# When does a pinned contact invert n-type germanium-rich SiGe?

**The claim.** Let a metal touch a nondegenerate n-type layer in thermal equilibrium. Its electron barrier is $\phi_{Bn}=E_c(0)-E_F$, an energy, with $x=0$ at the metal. The hole density at the interface exceeds the donor density $N_d$ when

$$E_g-\phi_{Bn}<k_BT\,\ln\frac{N_v}{N_d}.$$

Pinning near the valence band therefore inverts the interface if the pinned Fermi level lies within this distance of the band edge. The premises are parabolic bands, classical local carrier densities, fully ionised donors, no image-force lowering and a layer thick enough to have a neutral interior.

## 1. Count the groups first

Define the hole barrier $\phi_h=E_g-\phi_{Bn}=E_F-E_v(0)$. The problem contains the densities $p_0$, $N_v$, $N_d$ and the energies $\phi_h$, $k_BT$.

**Predict:** how many dimensionless groups are there?

Five quantities with two independent dimensions, density and energy, leave three groups:

$$r=\frac{p_0}{N_d},\qquad \nu=\frac{N_v}{N_d},\qquad u=\frac{\phi_h}{k_BT}.$$

At fixed $\phi_h$ the interface hole density does not depend on $N_d$. Hence $r=\nu\,G(u)$, and state counting in a parabolic band supplies

$$G(u)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{e^{t+u}+1}.$$

## 2. Large and small hole barrier

**Predict:** what does $G$ become when the Fermi level lies many $k_BT$ above the valence band?

For $u>0$, expand the integrand in powers of $e^{-(t+u)}$ and integrate term by term:

$$G(u)=e^{-u}\left(1-\frac{e^{-u}}{2\sqrt2}+\dots\right).$$

The leading term gives $r=\nu e^{-u}$. Setting $r>1$ and taking the logarithm gives $u<\ln\nu$, which is the claim. Near the threshold,

$$r-1\approx\ln\nu-u,$$

and each change of $\phi_h$ by $k_BT$ changes $r$ by a factor $e$.

The correction moves the threshold. Solving $G(u_c)=1/\nu$ to the next order gives $e^{-u_c}=\nu^{-1}+\nu^{-2}/(2\sqrt2)$, so

$$u_c=\ln\nu-\frac{1}{2\sqrt2\,\nu}+\dots$$

For small $|u|$, a Taylor expansion gives

$$G(u)=G_0-G_1u+\dots,\qquad G_0=\left(1-\tfrac{1}{\sqrt2}\right)\zeta\!\left(\tfrac32\right),\quad G_1=\left(1-\sqrt2\right)\zeta\!\left(\tfrac12\right),$$

with $G_0=$ 0.765 and $G_1=$ 0.605. When the Fermi level lies deep inside the valence band, $u=-v$ with $v\gg1$, and the Sommerfeld expansion gives

$$G=\frac{4v^{3/2}}{3\sqrt\pi}\left(1+\frac{\pi^2}{8v^2}+\dots\right).$$

The point $u=0$, where the Fermi level meets the band edge, separates the two sides.

## 3. Strong and weak pinning

Take the linear pinning model with pinning factor $S$. Here $S=0$ is full pinning and $S=1$ is the Schottky–Mott limit. Let $E_0$ be the height of the interface neutrality level above $E_v$, $\chi$ the electron affinity and $\Phi_M$ the metal work function:

$$\phi_{Bn}=S(\Phi_M-\chi)+(1-S)(E_g-E_0).$$

Subtract this from $E_g$:

$$\phi_h=E_0-S\,D,\qquad D=\Phi_M-(\chi+E_g-E_0).$$

**Predict:** for $D>0$, how small must $S$ be before the choice of metal stops mattering?

While $u\gg1$, $r(S)=r(0)\,e^{SD/k_BT}$. The crossover is $S_k=k_BT/D$. For $S\ll S_k$,

$$r(S)=r(0)\left(1+\frac{S}{S_k}+\dots\right).$$

For $S\gg S_k$ the growth is exponential as long as $u\gg1$ still holds. The barrier $\phi_h$ vanishes at $S_0=E_0/D$; the degenerate form of Section 2 applies once $(S-S_0)D\gg k_BT$.

### Numbers for Pt on relaxed n-type Si$_{0.2}$Ge$_{0.8}$

The temperature is 300 K and the chosen doping is 10¹⁶ cm$^{-3}$. The work function of Pt(111) is 5.91 eV (compiled value, Tran 2019), taken to apply at this temperature. The semiconductor and interface parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| $E_g$ | 0.85 eV |
| $\chi$ | 4.0 eV |
| $E_0$ | 0.10 eV |
| $S$ | 0.02 |
| $N_v$ | 8 × 10¹⁸ cm$^{-3}$ |
| $N_c$ | 10¹⁹ cm$^{-3}$ |
| relative permittivity | 15 |

The results below are therefore those of the model contact.

The lever arm is $D=$ 1.16 eV, so $S_k=$ 0.0223 and $S_0=$ 0.0862. The hole barrier is $\phi_h=$ 76.8 meV, or $u=$ 2.97. The inversion threshold is $k_BT\ln\nu=$ 173 meV. The barrier lies below it, and

$$p_0=N_ve^{-u}$$

equals 4.10 × 10¹⁷ cm$^{-3}$, so $r=$ 41.0. The interface is inverted. The first Fermi–Dirac correction lowers $p_0$ by 1.8 percent.

Even at $S=0$ the condition holds, because $E_0$ itself is below the threshold. Since $D>0$, increasing $S$ lowers $\phi_h$ further.

## 4. Hot and cold

Hold $\phi_h$ fixed and keep the hole mass constant. Then $N_v\propto T^{3/2}$. Write $t=T/T_0$, with $T_0$ the reference temperature above, and let $\nu$ and $u$ denote their values at $T_0$.

**Predict:** does cooling help or destroy inversion when $\phi_h>0$?

In the Boltzmann regime the condition becomes

$$t\left(\ln\nu+\tfrac32\ln t\right)>u.$$

Wherever the left side is positive, it increases with $t$. Cooling therefore destroys inversion at one temperature $T_c$. Put $z=\tfrac23\ln\nu+\ln t$, so that $t=\nu^{-2/3}e^z$. Equality then reads

$$ze^z=a,\qquad a=\tfrac23u\,\nu^{2/3},$$

and, with $W$ the principal Lambert function,

$$T_c=T_0\,\nu^{-2/3}e^{W(a)}.$$

The two limits follow:

- **Small $a$:** $W(a)\approx a$, so $T_c\approx T_0\nu^{-2/3}(1+a)$. The leading term is the temperature at which $N_v=N_d$. There $p_0=N_d$ requires $u\to0$ at that temperature, so this limit belongs to the Boltzmann formula and not to the full $G$.
- **Large $\ln a$:** from $W=\ln a-\ln W$, one iteration gives $W\approx\ln a-\ln\ln a$. Since $e^W=a/W$,

$$T_c\approx\frac{2\phi_h}{3k_B\,(\ln a-\ln\ln a)}.$$

For the model contact $a=$ 171 and $T_c=$ 156 K from the full Lambert formula.

In the hot limit $u/t\to0$, Section 2 gives

$$r\approx\nu t^{3/2}\left(G_0-G_1\frac{u}{t}\right).$$

## 5. How many holes sit under the contact?

The condition $r>1$ compares densities at one plane. The sheet density $P=\int p\,dx$ requires electrostatics.

Let $y(x)$ be the upward band bending divided by $k_BT$, and $y_0$ its interface value:

$$y_0=\frac{\phi_{Bn}}{k_BT}-\ln\frac{N_c}{N_d}.$$

With permittivity $\varepsilon$, elementary charge $q$ and $L_D^2=\varepsilon k_BT/(q^2N_d)$, Poisson's equation is

$$L_D^2\,y''=1-e^{-y}+r\,e^{y-y_0}.$$

The three terms are donors, electrons and holes. Holes in the neutral interior are dropped; relative to $N_d$ they amount to 4.2 × 10⁻⁹ here. Multiply by $y'$ and integrate from the interior:

$$\tfrac12L_D^2\,y'^2=y+e^{-y}-1+r\,e^{y-y_0}.$$

**Predict:** does the hole sheet density keep growing in proportion to $r$?

Let $s=y_0-y$. The factor $e^{-s}$ confines the holes to small $s$, so replace the donor–electron terms by $b=y_0-1$. This requires $b\gg1+\ln(1+r/b)$, because the hole term stays above $b$ up to $s=\ln(r/b)$ when $r>b$. Then

$$\frac{P}{N_dL_D}=\int_0^\infty\frac{r e^{-s}\,ds}{\sqrt{2(b+r e^{-s})}}=\sqrt2\left(\sqrt{b+r}-\sqrt b\right),$$

where the substitution $w=re^{-s}$ does the integral. Its limits are

$$\frac{P}{N_dL_D}\approx\begin{cases}\dfrac{r}{\sqrt{2b}}\left(1-\dfrac{r}{4b}\right), & r\ll b,\\[2ex]\sqrt{2r}\left(1-\sqrt{\dfrac br}\right), & r\gg b.\end{cases}$$

The answer is no: the holes' own charge raises the field near the interface and thins the hole layer, and linear growth turns into a square root. The leading forms meet at $r=4b$.

For the model contact $L_D=$ 46.3 nm and $b=$ 22.0. The closed form gives $P=$ 2.13 × 10¹¹ cm$^{-2}$. Integrating the first integral numerically, without replacing its donor–electron terms and over the region with $y>1$, changes this by 2.1 percent. The contact has $1<r<4b$: it is inverted, but lies below the sheet-density crossover.

## 6. Light and heavy doping

**Predict:** with $\phi_h$ fixed, at which doping does inversion end?

Since $p_0$ is independent of $N_d$, the answer is $N_d=p_0$. The sheet density has a second crossover at $p_0/N_d=4b$, where $b$ depends logarithmically on $N_d$.

For $r\gg b$,

$$P\approx\frac{\sqrt{2\varepsilon k_BT\,p_0}}{q}\left(1-\sqrt{\frac{bN_d}{p_0}}\right),$$

whose leading term is independent of doping. For $r\ll b$,

$$P\approx\frac{p_0L_D}{\sqrt{2b}}\left(1-\frac{p_0}{4bN_d}\right),$$

which varies as $N_d^{-1/2}$ apart from the logarithm in $b$.

The hole sheet density $P$ from the closed form of Section 5 is plotted against $N_d$, with its two leading terms, for the model contact at fixed $\phi_h=$ 76.8 meV and $T=$ 300 K. The leading terms cross at $p_0/N_d=4b$, and the closed form runs below both as it bends from one to the other. At $N_d=p_0$, where inversion ends, $P$ continues smoothly.

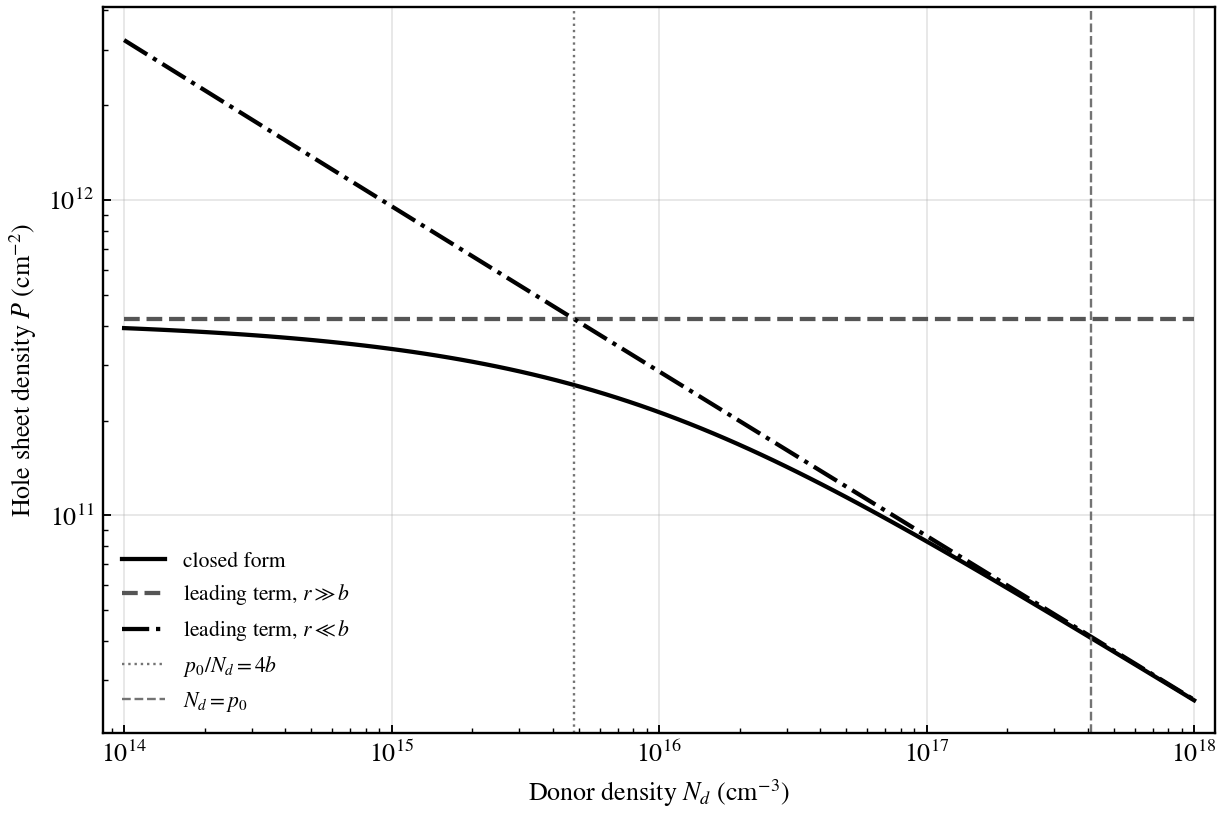

## 7. Map of the crossovers

| Parameter varied | Crossover | Model contact |
|---|---|---|
| hole barrier | $\phi_h=k_BT\ln\nu$ | 173 meV |
| pinning factor, metal dependence | $S=k_BT/D$ | 0.0223 |
| pinning factor, band edge reached | $S=E_0/D$ | 0.0862 |
| temperature | $T=T_c$ | 156 K |
| doping, end of inversion | $N_d=p_0$ | 4.10 × 10¹⁷ cm$^{-3}$ |
| doping, sheet density | $p_0/N_d=4b$ | 4.82 × 10¹⁵ cm$^{-3}$ |

**Last prediction:** double $N_d$ at fixed $\phi_h$ and $T$. By how much must the hole barrier threshold move?

It falls by $k_BT\ln2$, here 17.9 meV. The interface hole density stays the same, while $r$ is halved.